APPENDIX A. SIMILARITY LAW FOR SINGLE-FREQUENCY CAPACITIVE DISCHARGES

A.1 Model and statement

Let all lengths of a capacitive discharge be multiplied by a factor k > 0, and let the gas density and the driving frequency be divided by k at fixed voltage. Under the premises below, the electron energies are unchanged, while the charged-particle densities and the current density are divided by k². The law is derived for a model of a CF₄ discharge without stepwise ionisation, first from the invariance of the kinetic equations and then from the histories of individual particles.

SI units are used. A charged species s has charge qₛ and mass mₛ, and s = e denotes electrons. The distribution fₛ(x, v, t) is the mean number of particles per unit volume of position and velocity space. The potential is φ and the field is E = −∇φ. The density, the mean electron energy and the total current density are

nₛ = ∫ fₛ d³v,
Wₑ = (1/nₑ) ∫ ½mₑv² fₑ d³v,
J = Σₛ qₛ ∫ v fₛ d³v + ε₀ ∂E/∂t.   (1)

P1. Geometry and drive. The discharge fills a bounded region Ω between a driven conductor and a grounded conductor that encloses it. The driven conductor has the potential U(t) = V₀ + V₁ cos ωt. The unit normal n̂ points from Ω into the walls, and the current I is positive when it flows from the source into the driven conductor.

P2. Gas. The feed gas is a fixed background of uniform density N and temperature T, with a normalised Maxwellian velocity distribution M. The discharge does not change its density, temperature, composition or internal state.

P3. Collisions. Each collision is a local, instantaneous, charge-conserving encounter of one charged particle with one feed-gas molecule. The model admits elastic scattering, excitation, dissociation, direct ionisation, attachment, charge transfer and detachment. Their cross sections are arbitrary fixed functions of the collision velocities, so no property of real CF₄ enters. Stepwise ionisation, recombination, Coulomb collisions and three-body reactions are excluded. With σₛ the total cross section, a particle of velocity v collides at the rate Nκₛ(v), where

κₛ(v) = ∫ |v − z| σₛ(|v − z|) M(z) d³z.   (2)

P4. Surfaces. A particle that reaches a wall is absorbed and may release particles at the same place and time, which covers reflection and secondary emission. The yields and the velocities of the released particles follow fixed probability laws that depend on the incident species, its velocity and the local surface. They do not depend on the incident flux.

P5. Field. Between collisions the particles move non-relativistically in the electrostatic field of the conductors and of the mean space charge.

Primes denote the scaled discharge, called the copy. It has the region Ω′ = kΩ, the gas density N′ = N/k and the frequency ω′ = ω/k. It has the same V₀, V₁, T, cross sections and surface laws as the reference discharge. The point kx and the time kt of the copy are said to correspond to x and t.

The similarity law states that for each solution of the reference discharge the copy has the solution

f′ₛ(kx, v, kt) = k⁻² fₛ(x, v, t),   φ′(kx, kt) = φ(x, t).   (3)

At corresponding points and times this solution has

W′ₑ = Wₑ,   n′ₛ = nₛ/k²,   J′ = J/k².   (4)

A.2 First derivation: invariance of the kinetic equations

The equations. Under P2, P3 and P5 each species obeys the Boltzmann equation

∂fₛ/∂t + v·∇fₛ − (qₛ/mₛ) ∇φ·∇ᵥfₛ = N Sₛ[f],   (5)

where ∇ᵥ is the gradient in velocity. The collision term per unit gas density is

Sₛ[f](v) = Σᵣ ∫ Kₛᵣ(v, u) fᵣ(u) d³u − κₛ(v) fₛ(v).   (6)

Here Kₛᵣ(v, u) d³v is the rate coefficient with which a particle of species r and velocity u yields particles of species s in d³v, the projectile being counted if it survives. An ionising electron collision thus contributes two electrons and one positive ion to the gain term. An attachment removes an electron through the loss term and contributes a negative ion to the gain term. The operator S is linear in the distributions, acts on their velocity argument, and contains neither N nor the size of the vessel.

The potential obeys Poisson's equation

ε₀∇²φ = −Σₛ qₛnₛ,   (7)

with φ = U(t) on the driven conductor and φ = 0 on the grounded one. By P4 the flux leaving a wall is a linear function of the flux arriving there. For v·n̂ < 0,

|v·n̂| fₛ(v) = Σᵣ ∫ Rₛᵣ(v, u) (u·n̂) fᵣ(u) d³u,   (8)

where the integral covers u·n̂ > 0 and Rₛᵣ(v, u) d³v is the mean number of particles s released into d³v per incident particle r.

The trial scaling. We leave velocities unscaled, so that the functions κ, K and R keep their arguments. The other scale factors are at first unknown positive constants a, b, g and θ:

f′ₛ(x′, v, t′) = a fₛ(x′/k, v, t′/θ),
φ′(x′, t′) = b φ(x′/k, t′/θ),
N′ = gN.   (9)

By the chain rule each spatial derivative brings a factor 1/k and each time derivative a factor 1/θ. Linearity gives Sₛ[af] = aSₛ[f]. Written in the reference variables x = x′/k and t = t′/θ, the Boltzmann equation of the copy is therefore

(a/θ) ∂fₛ/∂t + (a/k) v·∇fₛ − (ab/k)(qₛ/mₛ) ∇φ·∇ᵥfₛ = ag N Sₛ[f].   (10)

This is a multiple of (5), term by term, when the four prefactors agree:

a/θ = a/k = ab/k = ag.

The factor a cancels, and the remaining conditions give

θ = k,   b = 1,   g = 1/k.   (11)

Times must stretch like lengths, the potential must keep its value, and the gas density must vary inversely with length. The Boltzmann equation leaves the magnitude of the distributions open.

The magnitude. Poisson's equation for the copy reads

(b/k²) ε₀∇²φ = −a Σₛ qₛnₛ.   (12)

It is a multiple of (7) when a = b/k², and with b = 1 this gives

a = k⁻².   (13)

Each term of (10) is then k⁻³ times its counterpart in (5), and each term of (12) is k⁻² times its counterpart in (7).

The boundary conditions. A uniform stretch preserves the normal n̂ at corresponding wall points. Both sides of (8) therefore acquire the same factor a, and the wall condition holds in the copy. The grounded conductor stays at zero potential. On the driven conductor the scaled potential is

U′(t′) = U(t′/k) = V₀ + V₁ cos(ωt′/k),

which is the drive with the same voltages and the frequency ω′ = ω/k. All equations and boundary conditions of the copy are satisfied, and (3) is proved.

The moments. Since the velocities are unscaled, integration of (3) over v gives n′ₛ = nₛ/k². In Wₑ the factor k⁻² cancels between the integral and the density. The conduction part of J is a velocity moment and carries k⁻². The field is E′ = E/k, and its time derivative brings a further 1/k, so the displacement part carries k⁻² as well. This proves (4).

By Gauss's law and charge conservation, the current into the driven conductor is the integral over its surface

I = −∫ J·n̂ dA.   (14)

The area grows by k² while J falls by k², so I′(kt) = I(t).

A.3 Second derivation: particle histories

This route uses no kinetic equation. It follows particles in a prescribed potential, pairs their random histories in the two vessels, and then finds how many particles the copy needs in order to generate that potential itself.

Step 1: free flight. Let φ be the potential of the reference discharge. In the copy we prescribe the potential φ′(x′, t′) = φ(x′/k, t′/k), postponing the question of its source. Its field at corresponding points is E′ = E/k. A reference particle follows a path X(t) with

mₛ d²X/dt² = qₛE(X, t).

Define the path X′(t′) = kX(t′/k). Differentiating it gives, at t = t′/k,

dX′/dt′ = dX/dt,
mₛ d²X′/dt′² = (1/k) qₛE(X, t) = qₛE′(X′, t′).   (15)

The stretched path obeys Newton's law in the copy. For a field that is Lipschitz continuous in position, it is the unique path with its initial position and velocity. Two particles launched at corresponding points and times with equal velocities thus keep equal velocities at corresponding times. If one reaches a wall, the other reaches the corresponding wall point with the same energy and angle.

Step 2: the end of a flight. By P3, a particle with velocity v(t) that starts at t₀ has had no collision up to t₁ with probability exp(−Θ), where

Θ = ∫ Nκₛ(v(t)) dt, taken from t₀ to t₁.   (16)

The paired flight in the copy runs from kt₀ to kt₁. Substituting t′ = kt gives

Θ′ = ∫ (N/k) κₛ(v(t)) k dt = Θ.   (17)

A collision time can be generated by drawing a number ξ from the exponential distribution of unit mean and ending the flight when Θ reaches ξ. We use the same ξ in both vessels, which leaves the statistics within each vessel intact. By (17) the two collisions then occur at corresponding points and times. If the reference particle reaches a wall first, its partner does so too.

Step 3: families. The probability of a collision channel is the ratio of its rate to the total rate, and N cancels from that ratio. The velocities of the products depend on the incident velocity, the cross sections and T, which are the same in both vessels. The same random draws can therefore select the outcome of both collisions. By P4 the same is true of the outcome of a wall impact.

Each event thus starts new flights at corresponding points and times with equal velocities, or ends the history in both vessels. Call a particle present at t = 0 an ancestor, and call the ancestor with all its descendants a family. Induction over successive events shows that each reference family is paired with a stretched family of equal probability. Paired families have equal numbers of members, with equal velocities, at corresponding times.

Step 4: counting. Give the ancestors of the copy the stretched positions and the same velocities as those of the reference, and multiply their mean number by a factor w that is still free. In a prescribed potential the families do not influence one another. The mean of any sum over particles is therefore proportional to w.

A cell d³x d³v of the reference corresponds to a cell k³ d³x d³v of the copy, which holds on average w times as many particles. Hence

f′ₛ(kx, v, kt) = (w/k³) fₛ(x, v, t).   (18)

The normalised electron velocity distribution, and with it Wₑ, is the same in both vessels for any w.

Step 5: the source of the field. Let ψ(x) be the potential in the empty vessel with the driven conductor at unit potential. Let G(x, y) be the potential at x of a unit charge at y with both conductors grounded. By superposition,

φ(x, t) = U(t)ψ(x) + ⟨Σᵢ qᵢ G(x, Xᵢ(t))⟩,   (19)

where i runs over the particles present and the brackets denote the mean over histories.

The function ψ(x′/k) is harmonic in Ω′ and has the required wall values. The function G is the Coulomb potential 1/(4πε₀|x − y|) plus a harmonic part that cancels it on the walls. Consequently G(x′/k, y′/k)/k has the Coulomb singularity of a unit charge at y′, is harmonic elsewhere, and vanishes on the stretched walls. Uniqueness for the Dirichlet problem gives

ψ′(kx) = ψ(x),   G′(kx, ky) = G(x, y)/k.   (20)

With ω′ = ω/k the drive satisfies U′(kt) = U(t). The conductors and particles of the copy therefore generate, at kx and kt, the potential

U(t)ψ(x) + (w/k) ⟨Σᵢ qᵢ G(x, Xᵢ(t))⟩.   (21)

For a space charge that does not vanish identically, comparison with (19) shows that (21) equals the potential prescribed in Step 1 precisely when

w = k.   (22)

The copy is then self-consistent. It holds k times as many particles in k³ times the volume, and (18) becomes (3).

Step 6: currents. Through corresponding surface elements, k times as many particles pass in a time k times as long and over an area k² times as large. The conduction current density changes by k/(k·k²) = k⁻². The field is divided by k and varies over times k times as long, so the displacement current density also changes by k⁻². This completes (4).

The terminal current follows from the Shockley–Ramo theorem for electrostatic fields:

I = C₀ dU/dt − ⟨Σᵢ qᵢ vᵢ·∇ψ(Xᵢ)⟩,   C₀ = ε₀ ∫ |∇ψ|² d³x.   (23)

By (20) the vacuum capacitance C₀ is multiplied by k, while dU/dt is divided by k. In the sum, the number of particles is multiplied by k and ∇ψ is divided by k. Both terms keep their values, so I′(kt) = I(t), as found from (14).

A.4 Consequences and a model example

The reduced field E/N is unchanged. So are the products NL and ωL for any vessel dimension L, and the ratio ω/N. At fixed T the pressure p = Nk_BT, with k_B the Boltzmann constant, is divided by k. The Debye length, proportional to √(Wₑ/nₑ), is multiplied by k. The electron plasma frequency, proportional to √nₑ, is divided by k and keeps its ratio to ω.

The flux of each species to a wall is divided by k², and its normalised distribution in energy and angle is unchanged. The power UI is unchanged at corresponding times, so the mean power per unit volume is divided by k³.

Both derivations use the drive through the relation U′(kt) = U(t), which allows a blocking capacitor C₁ to be included. Its charge Q₁ obeys dQ₁/dt = I, and the electrode potential is U = V₁ cos ωt − Q₁/C₁. Equal currents flowing for k times as long give Q′₁(kt) = kQ₁(t), provided the initial charge is scaled by k. The choice C′₁ = kC₁ then preserves U, including its mean value, the self-bias.

As an example, take a reference discharge with V₁ = 200 V, T = 300 K, and the gap, electrode area, pressure and frequency listed below for k = 1. Assume for the model a cycle-averaged electron density of 1.0 × 10¹⁵ m⁻³ and a mean electron energy of 4 eV at the centre. Assume also a uniform current density of amplitude 10 A/m² on the driven electrode. Equation (4) gives the two copies, whose values are those of the model.

Quantity | k = 0.5 | k = 1 | k = 2
Gap (mm) | 20 | 40.0 | 80
Electrode area (m²) | 0.0100 | 0.0400 | 0.160
Pressure (Pa) | 40 | 20.0 | 10
Gas density (m⁻³) | 9.66 × 10²¹ | 4.83 × 10²¹ | 2.41 × 10²¹
Frequency ω/2π (MHz) | 27.12 | 13.56 | 6.78
Electron density (m⁻³) | 4.00 × 10¹⁵ | 1.00 × 10¹⁵ | 2.50 × 10¹⁴
Current density amplitude (A/m²) | 40 | 10.0 | 2.50

All three have the central mean electron energy 4 eV and the current amplitude 0.400 A.

A.5 What each route assumes

Common premises. Both routes rest on P1 to P5 and take the existence of a reference solution as given. Scaling by 1/k inverts scaling by k, so the solutions of the two discharges correspond one to one. A periodic state maps to a periodic state, and a disturbance growing as exp(γt) maps to one growing as exp(γt′/k). The conclusion that the copy actually reaches the scaled state needs two further premises: scaled initial data and a unique solution of the initial-value problem.

The kinetic route. The first derivation assumes that the distributions obey the closed system (5) to (8), that the derivatives in it exist, and that the velocity integrals converge. It needs no trajectories and no Green's function. Linearity enters when a cancels from (10) and from (8), which leaves a free to satisfy Poisson's equation. The scalings of time, voltage and gas density are outputs of this route: among transformations of the form (9), term-by-term invariance fixes them uniquely.

The history route. The second derivation assumes unique flights, collisions without memory as expressed by (16), and finite mean particle numbers. The induction in Step 3 also assumes that a family undergoes finitely many events in a finite time, with probability one. Derivatives of fₛ are not needed, because (18) can be read as a relation between particle counts in cells. The scalings of voltage, gas density and frequency are inputs, and the density factor is the output. Linearity enters as the independence of the families in Step 4. The mean-field premise P5 enters in (19), where the mean charge is the source of the field, so the result concerns mean quantities.

The role of P3. On the scaled solution, each term in the particle balance obtained by integrating (5) over velocity carries k⁻³. Ion–ion recombination with a fixed coefficient β would add a term βn₊n₋, where n₊ and n₋ are the positive- and negative-ion densities. This term carries k⁻⁴. A three-body term proportional to N²nₑ carries k⁻⁴ as well.

For stepwise ionisation, let excited molecules be made at the cycle-averaged rate κₓNnₑ and lost by diffusion to absorbing walls, with a diffusion coefficient proportional to 1/N. Their lifetime τ is proportional to NL² and is multiplied by k. Their density n* = κₓNnₑτ is then divided by k², and the stepwise rate, proportional to n*nₑ, carries k⁻⁴. If any of these three processes has the ratio δ to a retained term in the reference discharge, it has the ratio δ/k on the scaled solution. Keeping that ratio below a chosen tolerance δ₀ requires k > δ/δ₀.

Excluding stepwise ionisation is therefore not sufficient in a model with negative ions. Consider a steady, quasineutral region with singly charged ions and no negative-ion transport. With attachment coefficient κ₁ and detachment coefficient κ₂, the negative-ion balance including recombination is

κ₁Nnₑ = κ₂Nn₋ + βn₋(nₑ + n₋).   (24)

Put α = n₋/nₑ, α₀ = κ₁/κ₂ and Λ = βnₑ/(κ₂N). Then α₀ = α + Λα(1 + α), whose positive root is

α = 2α₀ / [1 + Λ + √((1 + Λ)² + 4Λα₀)].   (25)

Similarity requires α and the rate coefficients to be unchanged, while it turns Λ into Λ/k. Differentiating the balance gives dα/dΛ = −α(1 + α)/(1 + Λ + 2Λα), which is negative. For β > 0 and k ≠ 1 these requirements contradict each other.

Assume the model coefficients κ₁ = 1.0 × 10⁻¹⁸ m³/s, κ₂ = 1.0 × 10⁻¹⁹ m³/s and β = 1.0 × 10⁻¹³ m³/s. The tabulated reference densities give Λ = 0.207 and α = 4.62. With the tabulated densities of the copies, (25) gives α = 3.49 for k = 0.5 and α = 5.85 for k = 2. With β = 0, as P3 prescribes, it gives α = α₀ = 10 for every k, in agreement with (4).

The plot below shows α from (25) against k, with the gas density N/k, the electron density nₑ/k² and fixed κ₁ and κ₂, for β = 1.0 × 10⁻¹³ m³/s and for coefficients ten times smaller and larger. Similarity requires a horizontal line, which is obtained only without recombination. With recombination α rises with k and approaches α₀ = 10 as Λ/k becomes small, so a tenfold larger β needs a tenfold larger vessel to come equally close.

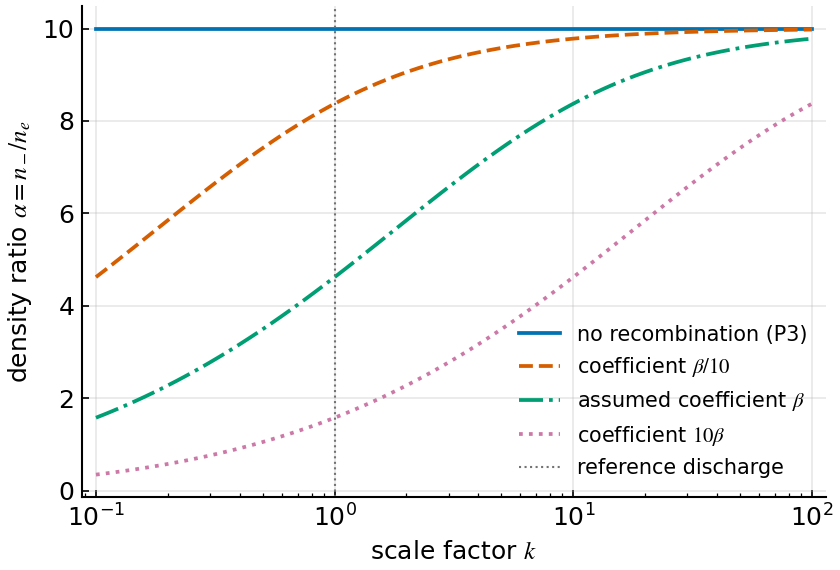

